# The pinning factor of an interface with a uniform gap-state density

## Model and conventions

A planar metal fills the region $z<-d$. A charge-free insulating layer of thickness $d$ fills $-d<z<0$, and a semiconductor with band gap $E_g$ fills $z>0$. The permittivity of the layer is the absolute one, $\varepsilon_i=\kappa\varepsilon_0$, where $\kappa$ is the relative permittivity. Formulas are in SI units and $q>0$ is the elementary charge. Work functions and barriers are energies, and all charges are counted per area.

The model has five premises.

1. The contact is in equilibrium at zero bias, so the metal, the gap states and the semiconductor share one Fermi level $E_F$.
2. The gap states form a sheet at $z=0$. Their density $D$, counted per area and per energy with spin included, is constant from the valence band edge $E_v$ to the conduction band edge $E_c$. They are filled according to the Fermi–Dirac distribution.
3. The sheet is neutral when $E_F$ coincides with a level $E_0$ in the gap, the neutrality level.
4. The charge of the metal is a sheet at $z=-d$. The work function $\Phi_M$ and the electron affinity $\chi$ are each measured from the local vacuum level on their own side of the layer, and they keep their values when the contact forms.
5. The quantities $D$, $d$, $\varepsilon_i$, $\chi$ and the position of $E_0$ in the gap are the same for every metal.

With the band edges taken at $z=0$, define

$$\Phi_B=E_c-E_F,\qquad \Phi_p=E_F-E_v=E_g-\Phi_B,\qquad \Phi_0=E_c-E_0 .$$

Here $\Phi_B$ is the electron barrier, $\Phi_p$ is the hole barrier, and $\Phi_0$ is the depth of the neutrality level below the conduction band edge. The pinning factor is the slope

$$S=\frac{d\Phi_B}{d\Phi_M}.$$

## Problem 1. The charge in the gap states

Find the charge $Q_s$ of the sheet as a function of $\Phi_B$ at temperature $T$. Show that it is linear in $\Phi_B$ apart from a thermal term, and put a bound on that term.

### Solution

Let $u=E_c-E$ be the depth of a state of energy $E$, so that $0<u<E_g$. Since $E-E_F=\Phi_B-u$, the state is empty with probability $1/[1+e^{(u-\Phi_B)/k_BT}]$. An antiderivative of this probability with respect to $u$ is $-k_BT\ln[1+e^{(\Phi_B-u)/k_BT}]$. The number of empty states per area is therefore

$$P(\Phi_B)=Dk_BT\left[\ln\left(1+e^{\Phi_B/k_BT}\right)-\ln\left(1+e^{(\Phi_B-E_g)/k_BT}\right)\right].$$

Applying $\ln(1+e^y)=y+\ln(1+e^{-y})$ to the first logarithm gives $P(\Phi_B)=D[\Phi_B+r(\Phi_B)]$, with

$$r(\Phi)=k_BT\ln\left(1+e^{-\Phi/k_BT}\right)-k_BT\ln\left(1+e^{-(E_g-\Phi)/k_BT}\right).$$

The sheet is neutral at $\Phi_B=\Phi_0$, and each additional empty state adds a charge $+q$. Hence

$$Q_s=q[P(\Phi_B)-P(\Phi_0)]=qD\left[\Phi_B-\Phi_0+r(\Phi_B)-r(\Phi_0)\right].$$

Suppose that $E_F$ and $E_0$ both lie in the gap, at least a distance $\delta$ from each band edge. Because $0<\ln(1+y)<y$ for $y>0$, each of the two terms whose difference forms $r$ lies between zero and $k_BT\,e^{-\delta/k_BT}$. It follows that

$$|r(\Phi_B)-r(\Phi_0)|<2k_BT\,e^{-\delta/k_BT}. \tag{1}$$

From here on we take $\delta\gg k_BT$ as a further premise and drop the thermal term:

$$Q_s=qD\,(\Phi_B-\Phi_0). \tag{2}$$

A barrier larger than $\Phi_0$ places the Fermi level below the neutrality level. States that the neutral sheet would fill are then empty, and the sheet is positive.

## Problem 2. The energy step across the layer

The semiconductor carries the sheet charge $Q_s$ and, behind it, a space charge $Q_d$. Express the barrier through $\Phi_M$, $\chi$ and these two charges.

### Solution

The field vanishes deep in the metal and deep in the semiconductor. By Gauss's law the total charge is then zero, and the metal carries $Q_m=-(Q_s+Q_d)$. The layer holds no charge, so the field in it is uniform, with $z$ component

$$\mathcal{E}=\frac{Q_m}{\varepsilon_i}=-\frac{Q_s+Q_d}{\varepsilon_i}.$$

The electrostatic potential $\varphi$ changes across the layer by

$$\varphi(0)-\varphi(-d)=-\mathcal{E}d=\frac{(Q_s+Q_d)\,d}{\varepsilon_i}.$$

An electron has the potential energy $-q\varphi$. On the metal side the vacuum level lies at $E_F+\Phi_M$, so on the semiconductor side it lies at $E_F+\Phi_M-qd(Q_s+Q_d)/\varepsilon_i$. The conduction band edge is lower than this by $\chi$. Subtracting $E_F$ gives

$$\Phi_B=\Phi_M-\chi-\frac{qd}{\varepsilon_i}\,(Q_s+Q_d). \tag{3}$$

Positive charge on the semiconductor side lowers the electron barrier. By Eq. (2), a higher barrier makes that charge more positive. The two relations thus form a negative feedback loop that opposes any change of $\Phi_B$.

## Problem 3. The pinning factor and its two limits

Set $Q_d=0$.

(a) Solve for the barrier and find $S$.

(b) Find the limits of small and large $D$, including the charge of the sheet at large $D$.

(c) Find the density at which $S=1/2$ for a model layer with an assumed thickness of 0.3 nm and an assumed relative permittivity of 1.

### Solution

(a) Insert Eq. (2) into Eq. (3) and introduce the dimensionless feedback strength $\lambda$:

$$\Phi_B=\Phi_M-\chi-\lambda\,(\Phi_B-\Phi_0),\qquad \lambda=\frac{q^2Dd}{\varepsilon_i}.$$

Collecting the terms in $\Phi_B$ gives $(1+\lambda)\Phi_B=\Phi_M-\chi+\lambda\Phi_0$. By premise 5, none of $\lambda$, $\chi$ and $\Phi_0$ depends on the metal. The barrier is therefore a straight line in $\Phi_M$, with slope

$$\boxed{S=\frac{1}{1+q^2Dd/\varepsilon_i}} \tag{4}$$

Since $\lambda S=1-S$, the line can be written as

$$\boxed{\Phi_B=S\,(\Phi_M-\chi)+(1-S)\,\Phi_0} \tag{5}$$

The hole barrier $E_g-\Phi_B$ has slope $-S$. These results hold under premises 1 to 5, with $Q_d=0$ and with $E_F$ and $E_0$ in the gap, many $k_BT$ from both edges.

Define the mismatch $\Delta=\Phi_M-\chi-\Phi_0$. Equation (5) then splits it into two parts:

$$\Phi_B-\Phi_0=S\Delta,\qquad \frac{qd}{\varepsilon_i}Q_s=(1-S)\Delta. \tag{6}$$

The fraction $S$ of the mismatch moves the Fermi level through the gap states, and the rest drops across the layer. With the capacitances per area $C_i=\varepsilon_i/d$ and $C_s=q^2D$, the slope is the divider ratio $S=C_i/(C_i+C_s)$.

(b) For $D\to0$ we have $S\to1$ and $\Phi_B\to\Phi_M-\chi$. This is the **Schottky limit**, in which the barrier follows the work function one to one.

For $D\to\infty$ we have $S\to0$ and $\Phi_B\to\Phi_0$. This is the **Bardeen limit**, in which the Fermi level is pinned at the neutrality level for any metal. By Eq. (6) the sheet charge tends to the finite value $\varepsilon_i\Delta/(qd)$, which is the charge needed to drop the whole mismatch across the layer.

(c) The slope is $1/2$ when $\lambda=1$, that is, at the density

$$D_{1/2}=\frac{\varepsilon_i}{q^2d}.$$

For the model layer this is 1.84 × 10¹³ cm$^{-2}$ eV$^{-1}$. For any other density, $\lambda=D/D_{1/2}$, with both densities in the same unit.

## Problem 4. The same slope from the energy of charge transfer

Start from a neutral sheet and an uncharged metal at zero temperature, with $Q_d=0$. Move $n$ electrons per area from the gap states to the metal. Find the $n$ that minimizes the energy, and recover Eq. (4).

### Solution

First count the energy without the field in the layer. The first electron leaves a state at depth $\chi+\Phi_0$ below the vacuum level. After $n'$ electrons per area have left, the highest filled state is deeper by $n'/D$. Each electron enters the metal at depth $\Phi_M$, so moving the next one costs

$$\chi+\Phi_0+\frac{n'}{D}-\Phi_M=-\Delta+\frac{n'}{D}.$$

Integrating from zero to $n$ gives $-n\Delta+n^2/(2D)$.

The transfer also sets up a field of magnitude $q|n|/\varepsilon_i$ in the layer, which stores the energy $\varepsilon_i\mathcal{E}^2d/2$ per area. The total energy change per area is

$$U(n)=-n\Delta+\frac{n^2}{2}\left(\frac1D+\frac{q^2d}{\varepsilon_i}\right).$$

The quadratic coefficient is positive, so the stationary point is a minimum. It lies at

$$n=\frac{D\Delta}{1+q^2Dd/\varepsilon_i}. \tag{7}$$

The Fermi level has moved down by $n/D$, so $\Phi_B-\Phi_0=\Delta/(1+\lambda)$. This agrees with Eq. (6), and its derivative with respect to $\Phi_M$ is Eq. (4). The pinning factor is thus the share of the quadratic energy cost that goes into emptying gap states, while $1-S$ is the share that goes into the field.

## Problem 5. The size of the depletion term

Let the semiconductor be n-type, with permittivity $\varepsilon_s$, a uniform density $N_D$ of ionized donors, and $E_c-E_F=\xi$ in its neutral interior. Use the depletion approximation: the charge density is $qN_D$ for $0<z<W$ and zero beyond. Write $\tilde\Phi_B$ and $\tilde S$ for the barrier and slope with this charge included, and keep $\Phi_B$ and $S$ for the values of Eqs. (5) and (4). For $\Phi_B>\xi$, find both corrections and the conditions for setting $Q_d=0$.

### Solution

Poisson's equation with zero field at $z=W$ gives $d\varphi/dz=qN_D(W-z)/\varepsilon_s$. Integrating over the depleted region and multiplying by $q$ gives the band bending,

$$\tilde\Phi_B-\xi=\frac{q^2N_DW^2}{2\varepsilon_s}.$$

The depletion charge is then

$$Q_d=qN_DW=\sqrt{2\varepsilon_sN_D(\tilde\Phi_B-\xi)}.$$

Insert this and Eq. (2) into Eq. (3):

$$\tilde\Phi_B=\Phi_M-\chi-\lambda(\tilde\Phi_B-\Phi_0)-\sqrt{\eta\,(\tilde\Phi_B-\xi)},\qquad \eta=\frac{2q^2d^2\varepsilon_sN_D}{\varepsilon_i^2}. \tag{8}$$

The constant $\eta$ is an energy. Collect the linear terms and multiply by $S$. The lowering of the barrier, $t=\Phi_B-\tilde\Phi_B$, then obeys $t=S\sqrt{\eta(\Phi_B-\xi-t)}$. Squaring gives a quadratic equation whose positive root is

$$t=\sqrt{S^2\eta\,(\Phi_B-\xi)+\frac{S^4\eta^2}{4}}-\frac{S^2\eta}{2}. \tag{9}$$

Because $t$ is positive, the unsquared equation also gives the bound $t<S\sqrt{\eta(\Phi_B-\xi)}$.

For the slope, note that $dQ_d/d\tilde\Phi_B=\varepsilon_sN_D/Q_d=\varepsilon_s/(qW)$. Differentiating Eq. (8) with respect to $\Phi_M$ gives $\tilde S=1-\lambda\tilde S-\rho\tilde S$, so that

$$\tilde S=\frac{1}{1+\lambda+\rho},\qquad \rho=\frac{\varepsilon_s\,d}{\varepsilon_i\,W}. \tag{10}$$

The depletion capacitance $\varepsilon_s/W$ thus adds to $C_s$ in the divider. The relative change of the slope is $(S-\tilde S)/S=\rho\tilde S$, which is less than $\rho S$.

Setting $Q_d=0$ is therefore justified for the slope when $\rho S\ll1$. It is justified for the barrier when $S\sqrt{\eta(\Phi_B-\xi)}$ is below the accuracy required.

## Problem 6. Interface parameters from two barriers

Two metals with work functions of 4.5 eV and 5.5 eV are placed on a model semiconductor. The made-up barrier readings are 0.40 eV and 0.65 eV. Use the layer of Problem 3, an assumed electron affinity of 4.0 eV, and the premises of Eq. (5). Find $S$, $D$ and $\Phi_0$, and state how each depends on the assumed parameters.

### Solution

Equation (5) is a straight line, so two points fix its slope:

$$S=\frac{\Phi_{B,2}-\Phi_{B,1}}{\Phi_{M,2}-\Phi_{M,1}}.$$

The readings give $S$ = 0.25. Solving Eq. (4) for $D$ and Eq. (5) for $\Phi_0$ gives

$$D=\frac{\varepsilon_i}{q^2d}\,\frac{1-S}{S},\qquad \Phi_0=\frac{\Phi_{B,1}-S(\Phi_{M,1}-\chi)}{1-S}.$$

The values are $D$ = 5.5 × 10¹³ cm$^{-2}$ eV$^{-1}$ and $\Phi_0$ = 0.37 eV.

The slope follows from the readings without any assumed parameter. It fixes the combination $Dd/\varepsilon_i$, so doubling the assumed $d/\varepsilon_i$ halves the inferred density. The inferred $\Phi_0$ is independent of the layer, but an error in $\chi$ enters it multiplied by $S/(1-S)$.

## Problem 7. Pd on MoS₂ with sulfur vacancies

A Pd(111) face contacts the basal plane of a thick 2H-MoS₂ crystal at 300 K. Use these compiled values:

| Quantity | Value | Source |
|---|---|---|
| Work function of Pd(111), $\Phi_M$ | 5.67 eV | Patra 2017 |
| Indirect gap of bulk MoS₂, $E_g$ | 1.23 eV | Li 2013 |
| Lattice constant of MoS₂, $a$ | 3.16 Å | arXiv:1605.07067 |
| Static dielectric constant of MoS₂ along $c$, $\varepsilon_s/\varepsilon_0$ | 6.28 | Pike 2018 |

The remaining parameters are assumed, so the results are those of a model contact.

- The spacing between metal and crystal acts as the layer, with $d$ = 0.3 nm and $\kappa$ = 1.
- The electron affinity is 4.0 eV, and the neutrality level lies at $\Phi_0$ = 0.3 eV.
- The outer sulfur plane has one site per hexagonal surface cell, and a fraction $x$ = 1 % of the sites is vacant.
- Each vacancy contributes on average $g$ = 4 states, spread uniformly over the gap. The model has no other gap states, and $\Phi_0$ does not depend on $x$.
- The crystal is n-type, with $N_D$ = 1 × 10¹⁷ cm$^{-3}$ and $\xi$ = 0.1 eV.

(a) Find $D$, $S$ and both barriers with $Q_d=0$.

(b) Find the transferred charge and the energy step across the layer.

(c) Evaluate the thermal and depletion terms that were dropped.

### Solution

(a) A hexagonal cell of side $a$ has the area $\sqrt3\,a^2/2$. The density of sulfur sites and the density of gap states are

$$N_S=\frac{2}{\sqrt3\,a^2},\qquad D=\frac{g\,x\,N_S}{E_g}. \tag{11}$$

This gives $N_S$ = 1.16 × 10¹⁵ cm$^{-2}$, a vacancy density $xN_S$ = 1.16 × 10¹³ cm$^{-2}$, and $D$ = 3.76 × 10¹³ cm$^{-2}$ eV$^{-1}$. Dividing by $D_{1/2}$ from Problem 3 gives $\lambda$ = 2.04, and Eq. (4) gives the pinning factor

**$S$ = 0.329.**

The difference $\Phi_M-\chi$ is 1.67 eV, so the mismatch is $\Delta$ = 1.37 eV. By Eq. (6), the Fermi level lies $S\Delta$ = 0.450 eV below the neutrality level. The electron barrier is $\Phi_B$ = 0.750 eV, and the hole barrier is $\Phi_p$ = 0.480 eV. Both are positive, so the Fermi level lies in the gap, as Eq. (5) requires.

(b) Since $\Delta$ is positive, electrons move from the vacancies to the palladium. Equation (7) gives $n$ = 1.69 × 10¹³ cm$^{-2}$, or an average of 1.46 electrons per vacancy. The step in the vacuum level across the layer is $(1-S)\Delta$ = 0.920 eV. Subtracting this step from $\Phi_M-\chi$ returns the barrier of part (a), in agreement with Eq. (3).

(c) The smallest distance of $E_F$ or $E_0$ from a band edge is $\delta$ = 0.30 eV. Equation (1) bounds the thermal term by 4.7 × 10⁻⁷ eV, which is negligible beside $\Phi_B-\Phi_0$.

For the depletion term, $\eta$ = 2.05 meV. Equation (9) lowers the barrier by $t$ = 11.9 meV, to 0.739 eV. The depletion width is $W$ = 66.6 nm, and the crystal is taken to be thicker than this. The depleted region holds 6.66 × 10¹¹ donors per cm², fewer than a twentieth of the $n$ charges in the sheet.

Equation (10) gives $\rho$ = 0.0283 and $\tilde S$ = 0.326. Setting $Q_d=0$ thus overstates the slope by 0.93 % and the barrier by 1.6 % in this model contact.

## Problem 8. Passivating the vacancies

Keep the model of Problem 7 with $Q_d=0$. Assume that passivating a vacancy removes its states from the gap and leaves $\chi$, $\Phi_0$, $d$ and $\varepsilon_i$ unchanged. Let $x$ now denote the fraction of sulfur sites that hold an unpassivated vacancy.

(a) Tabulate the pinning factor and the barriers against $x$.

(b) Find the $x$ at which the two barriers are equal, and the $x$ at which Eq. (5) puts the Fermi level at the valence band edge.

(c) What share of the vacancies of Problem 7 must be passivated to bring the hole barrier down to 0.30 eV?

### Solution

(a) By Eq. (11), the feedback strength is proportional to $x$:

$$\lambda=\Lambda x,\qquad \Lambda=\frac{q^2gN_Sd}{\varepsilon_iE_g}.$$

Here $\Lambda$ = 204, with $x$ entered as a fraction. Then $S=1/(1+\Lambda x)$ and $\Phi_B=\Phi_0+S\Delta$ give the following values.

| $x$ (%) | $D$ (cm$^{-2}$ eV$^{-1}$) | $S$ | $\Phi_B$ (eV) | $\Phi_p$ (eV) |
|---|---|---|---|---|
| 0.5 | 1.88 × 10¹³ | 0.495 | 0.978 | 0.252 |
| 1 | 3.76 × 10¹³ | 0.329 | 0.750 | 0.480 |
| 2 | 7.52 × 10¹³ | 0.197 | 0.570 | 0.660 |
| 3 | 1.13 × 10¹⁴ | 0.140 | 0.492 | 0.738 |

Passivation lowers $x$ and so raises $S$. Because $\Delta$ is positive for this contact, it raises the electron barrier and lowers the hole barrier by the same amount.

(b) Let $\Phi_B^*$ be a target barrier between $\Phi_0$ and $\Phi_M-\chi$. Equation (6) requires the slope $S^*=(\Phi_B^*-\Phi_0)/\Delta$. Solving $1+\Lambda x^*=1/S^*$ gives

$$x^*=\frac{1}{\Lambda}\,\frac{\Phi_M-\chi-\Phi_B^*}{\Phi_B^*-\Phi_0}. \tag{12}$$

The barriers are equal for $\Phi_B^*=E_g/2$, which gives $x^*$ = 1.64 %. Above this fraction the electron barrier is the lower of the two, and below it the hole barrier is the lower.

The electron and hole barriers of the model Pd/MoS₂ contact are compared in the figure as functions of $x$, with $Q_d=0$ and with $\Delta$ = 1.37 eV, $\Phi_0$ = 0.3 eV and $\Lambda$ = 204 held fixed. The two curves mirror each other about $E_g/2$ and cross at $x$ = 1.64 %. At large $x$ they approach the Bardeen values $\Phi_0$ and $E_g-\Phi_0$, while passivation moves the contact to the left, where the hole barrier falls steeply.

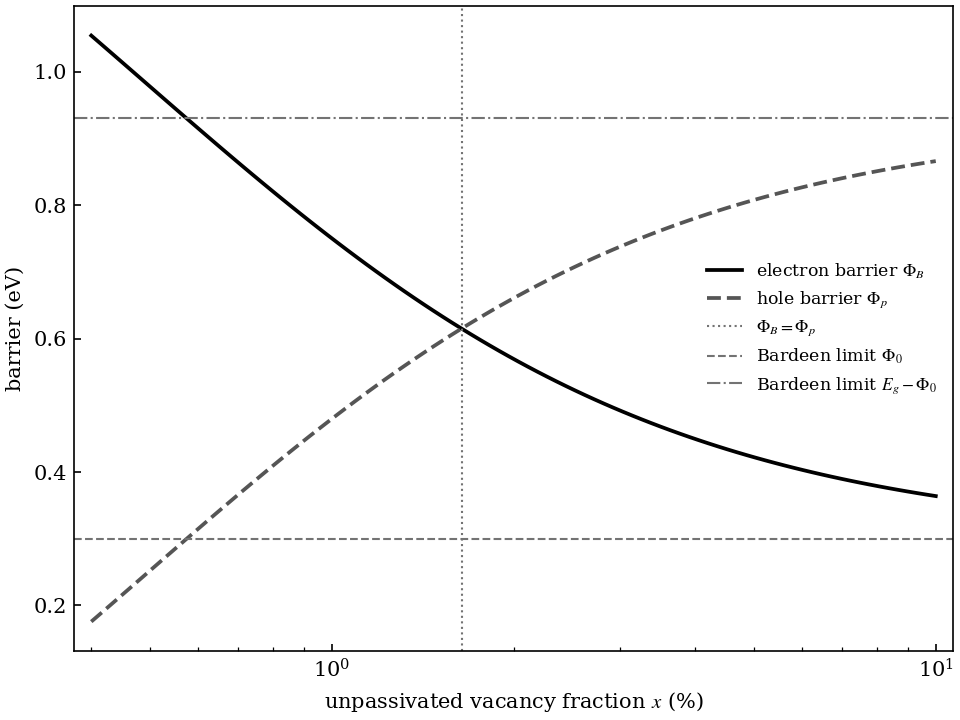

The Fermi level reaches the valence band edge for $\Phi_B^*=E_g$, which gives $x^*$ = 0.232 %. Such a crossing exists because $\Phi_M-\chi$ exceeds $E_g$ with the assumed affinity. The premise $\delta\gg k_BT$ confines Eq. (5) to fractions far enough above this value that $\Phi_p\gg k_BT$. For this parameter set, the Schottky limit therefore lies outside the range of the premises.

(c) A hole barrier of 0.30 eV corresponds to $\Phi_B^*$ = 0.93 eV. The Fermi level is then 11.6 $k_BT$ above the valence band edge and farther still from the conduction band edge, so Eq. (12) applies. It gives $x^*$ = 0.575 %, and the share of the original vacancies to be passivated is $1-x^*/x$ = 42 %.

In the model Pd/MoS₂ contact, this treatment lowers the gap-state density from 3.76 × 10¹³ to 2.16 × 10¹³ cm$^{-2}$ eV$^{-1}$. The pinning factor rises from 0.329 to 0.460, and the hole barrier falls from 0.48 eV to 0.30 eV.